# Geometric conservation defect of a moving cell: response to changes in mesh motion

## Area change and swept area

A polygonal cell has nodes $\mathbf r_i$, numbered counter-clockwise and cyclically, with constant node velocities $\mathbf w_i$ during a step $\Delta t$. The edges remain straight, and the cell remains free of self-intersection. With the planar cross product $\mathbf a\times\mathbf b=a_xb_y-a_yb_x$, the signed area is

$$A[\mathbf r]=\tfrac12\sum_i \mathbf r_i\times\mathbf r_{i+1}.$$

The same formula applied to the velocities defines $A[\mathbf w]$, the signed area of the polygon with corners $\mathbf w_i$ in the velocity plane. It is positive if that polygon runs counter-clockwise and negative if it runs clockwise.

The outward normal of an edge, multiplied by the edge length, is $(\Delta y,-\Delta x)$. Its scalar product with a velocity $\mathbf w$ is therefore $\mathbf w\times\Delta\mathbf r$. The velocity varies linearly along a straight edge, so its average is the mean of the two node velocities. The area swept outward per unit time is

$$F[\mathbf r]=\tfrac12\sum_i(\mathbf w_i+\mathbf w_{i+1})\times(\mathbf r_{i+1}-\mathbf r_i).$$

On expansion, the terms $\mathbf w_{i+1}\times\mathbf r_{i+1}-\mathbf w_i\times\mathbf r_i$ cancel around the cycle, which leaves

$$F[\mathbf r]=\tfrac12\sum_i(\mathbf w_i\times\mathbf r_{i+1}+\mathbf r_i\times\mathbf w_{i+1}).$$

Let the fluxes be evaluated on the geometry $\mathbf r_i+\theta\,\Delta t\,\mathbf w_i$, with $\theta=0$ at the start of the step and $\theta=1$ at its end. Write $F_0=F[\mathbf r]$ for the starting geometry. Insertion gives

$$F_\theta=F_0+2\theta\,\Delta t\,A[\mathbf w],$$

while the area at the end of the step is

$$A^+=A[\mathbf r+\Delta t\,\mathbf w]=A[\mathbf r]+\Delta t\,F_0+\Delta t^2A[\mathbf w].$$

The defect is defined as the actual area change minus the swept area:

$$D_\theta=A^+-A[\mathbf r]-\Delta t\,F_\theta=(1-2\theta)\,\Delta t^2A[\mathbf w].$$

Midpoint geometry, $\theta=\tfrac12$, gives $D=0$. End-of-step geometry gives $D=-\Delta t^2A[\mathbf w]$.

## Effect on a uniform boron concentration

The cell lies in silicon below a LOCOS interface. Its mesh follows the interface, the silicon is at rest, and all edges of the cell are inside the silicon. Boron starts at the uniform concentration $C_0$, and the edges carry the value $C_0$ in every step. The diffusive term is set to zero throughout, so that the geometric term stands alone. An edge that moves outward takes in the boron it sweeps over. Per unit depth, the balance is

$$A^+C^+=A[\mathbf r]\,C_0+\Delta t\,F_\theta\,C_0=(A^+-D_\theta)\,C_0.$$

The relative concentration error after the step is therefore

$$\varepsilon=\frac{C^+}{C_0}-1=-\frac{D_\theta}{A^+}.$$

A positive defect makes the boron concentration too low. For several consecutive steps with the same edge value $C_0$, the defects add, and $A^+$ is the final area.

## Question

A quadrilateral cell has the following starting positions and assumed node velocities. The $x$ axis points from the masked region towards the field oxide, and the $y$ axis points from the silicon towards the oxide.

| Node | $x$ (nm) | $y$ (nm) | $w_x$ (nm/s) | $w_y$ (nm/s) |
|---|---:|---:|---:|---:|
| 1 | 0 | 0 | -0.01 | -0.02 |
| 2 | 40 | 0 | -0.02 | -0.05 |
| 3 | 42 | 24 | -0.06 | -0.10 |
| 4 | 2 | 20 | -0.03 | -0.04 |

The step is 100 s, the boron concentration is 10¹⁷ cm⁻³, and the fluxes use end-of-step geometry. How do the defect $D$ and the boron error $\varepsilon$ respond to each of these changes, made one at a time?

1. The same interval is covered in two equal steps.
2. All node velocities are multiplied by 1.5, at the same step length.
3. All node velocities are reversed, as in a mesh that relaxes back.
4. The lateral velocities are set to zero, so that the nodes slide along vertical lines.
5. The lateral velocities are reversed and the vertical ones are kept.
6. The fluxes use start-of-step geometry.

## The reference case

For a quadrilateral, the sums reduce to the diagonals $\mathbf p=\mathbf r_3-\mathbf r_1$ and $\mathbf q=\mathbf r_4-\mathbf r_2$, and to the velocity differences $\mathbf a=\mathbf w_3-\mathbf w_1$ and $\mathbf b=\mathbf w_4-\mathbf w_2$:

$$A[\mathbf r]=\tfrac12\,\mathbf p\times\mathbf q,\qquad A[\mathbf w]=\tfrac12\,\mathbf a\times\mathbf b,\qquad F[\mathbf r]=\tfrac12(\mathbf a\times\mathbf q+\mathbf p\times\mathbf b).$$

The data give $\Delta t\,F_0=$ −169 nm² and $\Delta t^2A[\mathbf w]=$ −6.50 nm². The cell shrinks from 876 nm² to 700.5 nm². The velocity polygon has negative signed area, so end-of-step geometry gives the positive defect $D=$ 6.50 nm². The swept fluxes remove too much area, and with it too much boron. The relative error is −0.928 %, which is a concentration change of −9.28 × 10¹⁴ cm⁻³.

## Prediction by reasoning

**Change 1: two half-length steps.** The defect is quadratic in the step length, and $A[\mathbf w]$ does not depend on the node positions. Each half-length step therefore contributes one quarter of the reference defect. The two contributions have the same sign and add to one half. The final cell is unchanged, so $\varepsilon$ is also halved. With $n$ equal steps over the interval, the total defect is $1/n$ of the reference value.

**Change 2: faster motion.** Multiplication of every velocity by $k$ multiplies $A[\mathbf w]$ by $k^2$. The defect keeps its sign and grows by $k^2$. The final area becomes

$$A^+(k)=A[\mathbf r]+k\,\Delta t\,F_0+k^2\Delta t^2A[\mathbf w].$$

Both $F_0$ and $A[\mathbf w]$ are negative here, so a larger $k$ leaves a smaller cell. The boron error grows by more than $k^2$, because a larger defect is divided by a smaller area.

**Change 3: reversed motion.** Reversal of all velocities turns the velocity polygon through half a revolution about the origin. This preserves its signed area, since $A[-\mathbf w]=A[\mathbf w]$. The defect keeps its sign and size although the cell now grows. The boron concentration is again too low, but the relative error is smaller because the final cell is larger.

**Change 4: vertical motion.** With all $w_x=0$, the corners of the velocity polygon lie on one line. The polygon encloses no area, so both $D$ and $\varepsilon$ vanish. The individual vertical velocities may still differ, and the cell may still change its area. The same argument holds for any set of parallel node velocities.

**Change 5: reversed lateral motion.** Reversal of $w_x$ alone reflects the velocity polygon. Its signed area changes sign, and so does the defect. The boron concentration is now too high. The lateral velocities contribute −38 nm² to $\Delta t\,F_0$ in the reference case. Their reversal turns this loss into a gain and also reverses the sign of the negative term $\Delta t^2A[\mathbf w]$. The final cell is larger than in the reference case, so $\varepsilon$ is smaller in size.

Reflection of the entire cell, positions as well as velocities, has a different effect. It makes the node order clockwise. Restoration of the counter-clockwise order reverses the sign of $A[\mathbf w]$ a second time, so the defect is unchanged. A mirrored cell at the opposite edge of the mask therefore has the same boron error.

**Change 6: start-of-step geometry.** The factor $1-2\theta$ changes from $-1$ to $+1$. The node motion and the final area are unchanged. Both $D$ and $\varepsilon$ reverse sign and keep their sizes.

## Calculation

The direct calculation takes the area at the end of each step, subtracts the area at its start, and then subtracts the swept area on the chosen geometry. The error follows from the boron balance. For change 1, the entries are totals over both steps.

| Case | Final area (nm²) | $D$ (nm²) | $\varepsilon$ (%) |
|---|---:|---:|---:|
| Reference | 700.5 | 6.50 | −0.928 |
| 1. Two half-length steps | 700.5 | 3.25 | −0.464 |
| 2. Velocities multiplied by 1.5 | 607.9 | 14.6 | −2.41 |
| 3. All velocities reversed | 1038 | 6.50 | −0.626 |
| 4. Vertical motion | 745.0 | 0 | 0 |
| 5. Lateral velocities reversed | 789.5 | −6.50 | 0.823 |
| 6. Start-of-step geometry | 700.5 | −6.50 | 0.928 |

The signs and factors agree with the predictions. In change 2, the defect grows by a factor of 2.25, while the boron error grows by a factor of 2.59. The difference comes from the smaller final cell.

The relative concentration error $\varepsilon$ is plotted against the velocity factor $k$ for a single step of 100 s with end-of-step geometry, where negative $k$ means reversed motion. The full result meets the reference error multiplied by $k^2$ at $k=0$ and at the reference case, $k=1$. It is larger in size for $k>1$ and smaller for reversed motion, but it stays negative on both sides.

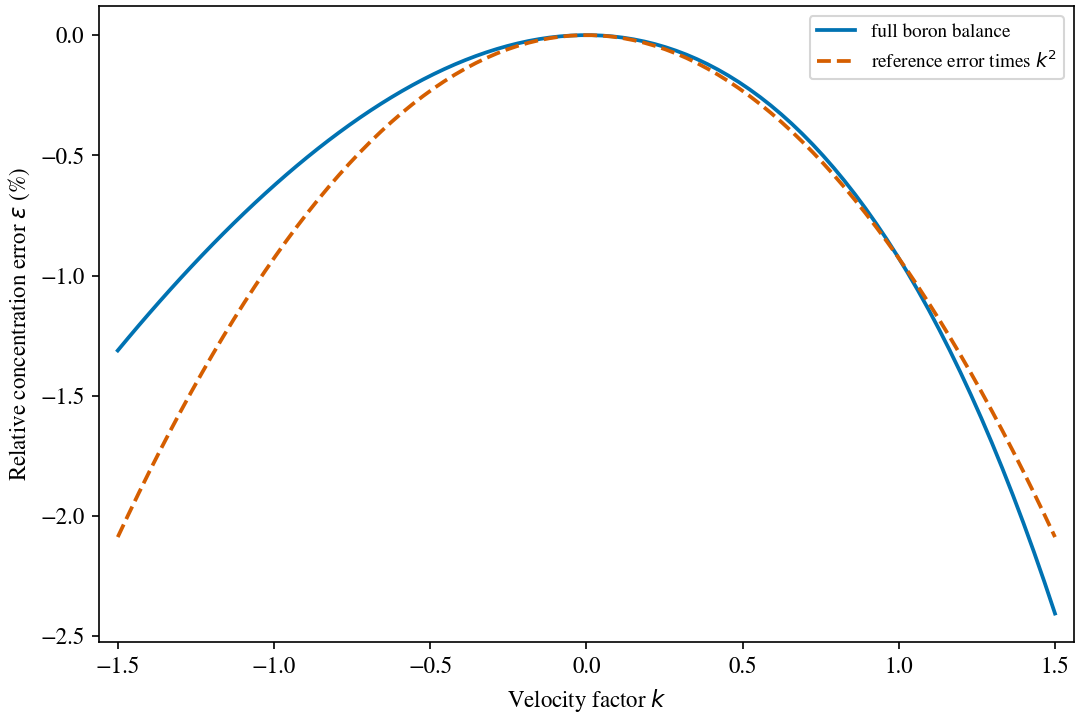

Changes 3 and 6 separate two reversals that are easily confused. Reversal of the motion leaves the defect unchanged, whereas a move of the flux geometry from the end to the start of the step reverses it.

This distinction determines the result of a cycle. Let the reference step be followed by a step of equal length with velocities $-\mathbf w_i$, again with end-of-step geometry. The nodes return to their starting positions, and the actual area change over the cycle is zero. The two defects have the same sign, so the total swept area is

$$-2D=2\,\Delta t^2A[\mathbf w].$$

Its value is −13 nm². The cell has recovered its original shape, but its boron concentration differs from $C_0$ by −1.48 %. With midpoint geometry in both steps, each defect vanishes and the concentration returns to $C_0$.